# Pressure-driven Γ–X transfer and the Hall maximum: limits and scaling

## The model and its dimensionless groups

**Student:** I put n-type Al0.3Ga0.7As under hydrostatic pressure at 300 K, up to 1.5 GPa. The Hall coefficient rises and then falls. Does that prove a loss of electrons followed by their return?

**Lecturer:** It could be that, but the shape alone doesn't prove it: a model that loses no electrons also gives a rise and a fall. Its premises are these.

- The total density $N=n_\Gamma+n_X$ in the conduction band is fixed, and only the Γ valley and three equivalent X valleys hold electrons.
- The bands are parabolic, with density-of-states masses $m_\Gamma$ and $m_X$ per valley, and the electrons are non-degenerate until we relax that.
- The X edge lies $D_0-cP$ above the Γ edge, with $c>0$.
- Each group has an isotropic mobility and a Hall factor of one. The ratio $b=\mu_\Gamma/\mu_X>1$ and the masses don't change with pressure or temperature.

Boltzmann statistics then give

$$r\equiv\frac{n_X}{n_\Gamma}=A\,e^{-(D_0-cP)/kT},\qquad A=3\left(\frac{m_X}{m_\Gamma}\right)^{3/2}.$$

**Student:** And the numbers?

**Lecturer:** They are all assumed, so the results belong to the model and not to the measured alloy: $D_0$ = 0.15 eV, $c$ = 0.12 eV/GPa, $m_\Gamma$ = 0.09 and $m_X$ = 0.4 free-electron masses, and $b$ = 20. They give $A$ = 28.1.

**Student:** That's many parameters for one curve.

**Lecturer:** Dimensional analysis reduces them. With $e$ the elementary charge, $H\equiv|R_H|eN$ is dimensionless. It can depend on $D_0/kT$, $cP/kT$, $A$ and $b$. The first three enter through $r$ alone, so $H=H(r,b)$. The natural unit of pressure is $kT/c$, here 0.215 GPa.

## Where the maximum sits

**Student:** Surely the maximum belongs at the edge crossing, $P_e=D_0/c$?

**Lecturer:** Let's calculate it. At low magnetic field $B$, $\sigma_{xx}=e(n_\Gamma\mu_\Gamma+n_X\mu_X)$ and $|\sigma_{xy}|=eB(n_\Gamma\mu_\Gamma^2+n_X\mu_X^2)$. Since $|R_H|=|\sigma_{xy}|/(B\sigma_{xx}^2)$,

$$H=\frac{(1+r)(b^2+r)}{(b+r)^2}=1+\frac{(b-1)^2r}{(b+r)^2},\qquad \frac{dH}{dr}=\frac{(b-1)^2(b-r)}{(b+r)^3}.$$

$H$ rises for $r<b$ and falls for $r>b$. The maximum is at $r=b$, with height

$$H_*=\frac{(1+b)^2}{4b}.$$

The condition $r=b$ means $n_X\mu_X=n_\Gamma\mu_\Gamma$: the two groups carry equal currents. Inserting it in the population law gives

$$P_*=\frac{D_0-kT\ln(A/b)}{c}.$$

The edge crossing has $r=A$ instead, so the two pressures coincide when $A=b$. For $A>b$ the maximum comes first; for $A<b$ it comes later.

**Student:** Then where are the populations equal?

**Lecturer:** At $r=1$, which is $P_1=(D_0-kT\ln A)/c$. So there are three distinct crossovers:

| Condition | $P$ (GPa) | $r$ | $H$ |
|---|---:|---:|---:|
| zero pressure | 0 | 0.0849 | 1.08 |
| equal populations | 0.531 | 1 | 1.82 |
| equal currents, Hall maximum | 1.18 | 20 | 5.51 |
| equal edges | 1.25 | 28.1 | 5.38 |
| end of the range | 1.5 | 89.7 | 3.69 |

If you read the density as $1/(e|R_H|)$, you get $N/H$. At the maximum that reading is too small by the factor 5.51, although no electron has left the band.

Compared with the pressure of equal populations, the Hall maximum comes much later; compared with the edge crossing, it comes slightly earlier. The curve is $H$ against pressure at fixed $N$, with $T$ = 300 K, $D_0$ = 0.15 eV, $c$ = 0.12 eV/GPa, $A$ = 28.1 and $b$ = 20, and the vertical lines mark the three crossovers. $H$ is still climbing where the populations are equal, and it peaks where the currents are.

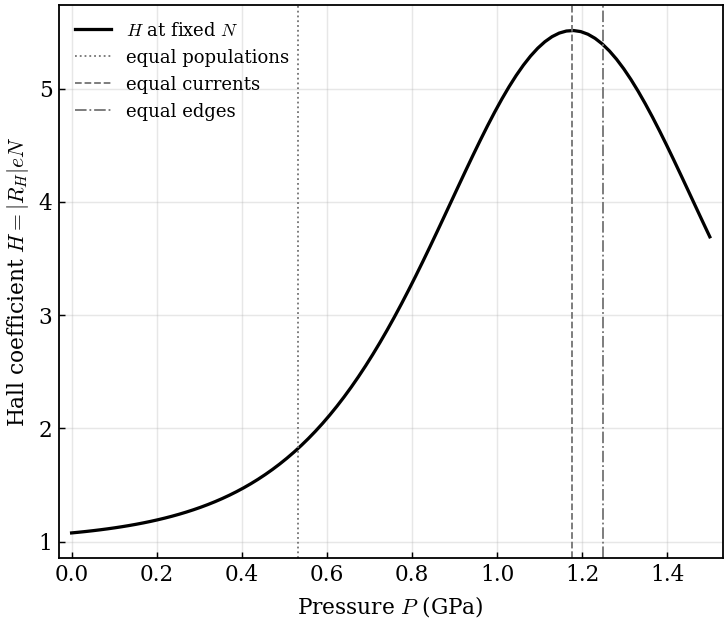

## Pressure: one curve for all

**Student:** You've shown me a maximum, but not a scaling law.

**Lecturer:** Measure pressure from the maximum: $u=c(P-P_*)/kT$. Then $r=be^u$, and

$$H-1=\frac{(b-1)^2}{4b}\,\operatorname{sech}^2\frac u2 .$$

Divide by the peak excess $H_*-1$ and every choice of parameters falls on $\operatorname{sech}^2(u/2)$. The regimes follow by expansion:

- Far below the maximum, $H-1=\dfrac{(b-1)^2}{b}\left(e^{u}-2e^{2u}+\dots\right)$.
- Near it, $\dfrac{H-1}{H_*-1}=1-\dfrac{u^2}{4}+\dots$
- Far above it, replace $u$ by $-u$ in the first line.

The excess is half its peak value when $\cosh^2(u/2)=2$, so its full width at half maximum is

$$\Delta P=4\ln(1+\sqrt2)\,\frac{kT}{c},$$

or 0.760 GPa here.

**Student:** So my pressure range shows the whole peak?

**Lecturer:** It shows the maximum, but the upper half-height point, at 1.56 GPa, lies outside it.

## The coefficient $c$ and the separation $D_0$

**Student:** What if $c$ were smaller?

**Lecturer:** For $cP\ll kT$ the population ratio changes linearly, $r(P)/r(0)=1+cP/kT+\dots$; for larger $cP/kT$ the full exponential applies. When $D_0>kT\ln(A/b)$, the maximum falls within a range ending at $P_m$ if

$$c\ge\frac{D_0-kT\ln(A/b)}{P_m}.$$

For your range the threshold is 0.0941 eV/GPa, which the assumed $c$ exceeds.

The separation has two regimes at zero pressure. For $D_0\ll kT$, $r=A(1-D_0/kT+\dots)$. For $D_0\gg kT\ln A$, $r$ is exponentially small and $H-1=(b-1)^2r/b^2\,(1-2r/b+\dots)$. The populations cross over at $D_0=kT\ln A$. A change in $D_0$ moves the maximum by $1/c$ times that change and leaves its height and width alone.

## Temperature

**Student:** Cooling should sharpen the transfer. Does it also raise the peak?

**Lecturer:** Not at fixed $b$, since $H_*$ contains no temperature. The width is proportional to $T$, and the maximum moves linearly:

$$\frac{dP_*}{dT}=-\frac{k}{c}\ln\frac Ab .$$

Here the shift is −0.244 MPa/K. If $N$ is lowered on cooling so that the electrons stay non-degenerate, $P_*\to D_0/c$ as $T\to0$. In the opposite limit, $kT\gg D_0$, the zero-pressure ratio tends to $A$ with relative correction $-D_0/kT$. The zero-pressure populations are equal at $T=D_0/(k\ln A)$, which is 522 K.

## The weights $b$ and $A$

**Student:** How unequal must the mobilities be before I notice the peak?

**Lecturer:** Write $b=1+\epsilon$. Then

$$H_*-1=\frac{\epsilon^2}{4(1+\epsilon)}=\frac{\epsilon^2}{4}(1-\epsilon+\dots)\quad(\epsilon\ll1),$$

$$H_*=\frac b4+\frac12+\frac1{4b}\quad\text{for every } b.$$

The peak is quadratic in a small mobility contrast and linear in a large one. Take $H_*=2$, a doubling of the Hall coefficient, as the crossover. It requires $b^2-6b+1=0$, so $b=3+2\sqrt2$, or 5.83. Our assumed ratio is larger.

The weight $A$ doesn't affect the height. Doubling it lowers $P_*$ by $(kT/c)\ln2$, or 0.149 GPa.

## Density: when Boltzmann statistics give way

**Student:** Your maximum came from Boltzmann statistics. With heavy doping it should fail.

**Lecturer:** The condition $r=b$ and the height came from transport at fixed $N$, so they survive. What changes is the pressure at which $r=b$. Let

$$N_\Gamma=2\left(\frac{m_\Gamma kT}{2\pi\hbar^2}\right)^{3/2},\qquad g=\frac{N}{(1+b)N_\Gamma},\qquad \delta=\frac{D_0-cP}{kT},$$

with $m_\Gamma$ now in units of mass. At the maximum $n_\Gamma=N/(1+b)$. With $\eta$ the Fermi level above the Γ edge in units of $kT$, the occupations obey $F_{1/2}(\eta)=g$ and $F_{1/2}(\eta-\delta_*)=gb/A$. Here $F_{1/2}$ is normalised so that $F_{1/2}(\eta)=e^\eta-e^{2\eta}/2^{3/2}+\dots$ for small $e^\eta$. Inverting both series and subtracting gives, for $g\ll1$ and $gb/A\ll1$,

$$\delta_*=\ln\frac Ab+\frac{g}{2^{3/2}}\left(1-\frac bA\right)+\dots,\qquad P_*=\frac{D_0-kT\delta_*}{c}.$$

**Student:** And at the dense end?

**Lecturer:** There the Γ electrons fill states up to

$$E_\Gamma=\frac{\hbar^2}{2m_\Gamma}\left(\frac{3\pi^2N}{1+b}\right)^{2/3}$$

at zero temperature. The X electrons fill up to $\rho E_\Gamma$ above their own edge, with $\rho=(b/A)^{2/3}$. The Sommerfeld expansion of each chemical potential, $E[1-\pi^2(kT)^2/(12E^2)]$, gives for $kT\ll E_\Gamma$ and $kT\ll\rho E_\Gamma$

$$D_0-cP_*=(1-\rho)E_\Gamma\left[1+\frac{\pi^2}{12\rho}\left(\frac{kT}{E_\Gamma}\right)^2+\dots\right].$$

So the distance from the edge crossing grows as $N^{2/3}$ at leading order, whereas on the dilute side it tends to a constant. I place the crossover at $g=1$, or $N=(1+b)N_\Gamma$: 1.42 × 10¹⁹ cm⁻³ here. An assumed $N$ of 10¹⁷ cm⁻³ lies below it, and the first density correction moves the maximum by −0.154 MPa.

## Magnetic field: what “low” means

**Student:** You said low field. Low compared with what?

**Lecturer:** Keep the classical conductivities for one relaxation time per group, $\sigma_{xx}=\sum en_i\mu_i/(1+\mu_i^2B^2)$ and $|\sigma_{xy}|=\sum en_i\mu_i^2B/(1+\mu_i^2B^2)$, without Landau quantisation. Inverting the tensor, with $\beta=\mu_XB$, gives

$$H-1=\frac{(b-1)^2r}{(b+r)^2+(1+r)^2b^2\beta^2}.$$

At $r=b$ the excess is divided by $1+(\mu_\Gamma+\mu_X)^2B^2/4$. It halves at

$$B_\times=\frac{2}{\mu_\Gamma+\mu_X}.$$

With an assumed $\mu_\Gamma$ of 2000 cm²/(V s), $B_\times$ is 9.52 T. At 0.5 T the excess at $r=b$ is reduced by 0.275 percent.

**Student:** But does the maximum stay at $r=b$?

**Lecturer:** No. Maximising over $r$ gives

$$r_*=b\sqrt{\frac{1+\beta^2}{1+b^2\beta^2}}=b\left[1-\frac{(b^2-1)\beta^2}{2}+\dots\right],$$

where the expansion needs $b\beta\ll1$. For $\beta\gg1$, $r_*\to1$: the maximum moves from equal currents to equal populations. Its excess is

$$H_*-1=\frac{(b-1)^2}{2b\left[1+b\beta^2+\sqrt{(1+\beta^2)(1+b^2\beta^2)}\right]}\;\to\;\frac{(b-1)^2}{4b^2\beta^2}.$$

**Student:** So at high field the Hall coefficient finally counts my electrons.

**Lecturer:** Yes: $H\to1$ and $|R_H|\to1/(eN)$. At low field and for non-degenerate electrons, the peak excess measures the mobility contrast, its width measures $kT/c$, and its position measures $D_0-kT\ln(A/b)$ in units of $c$.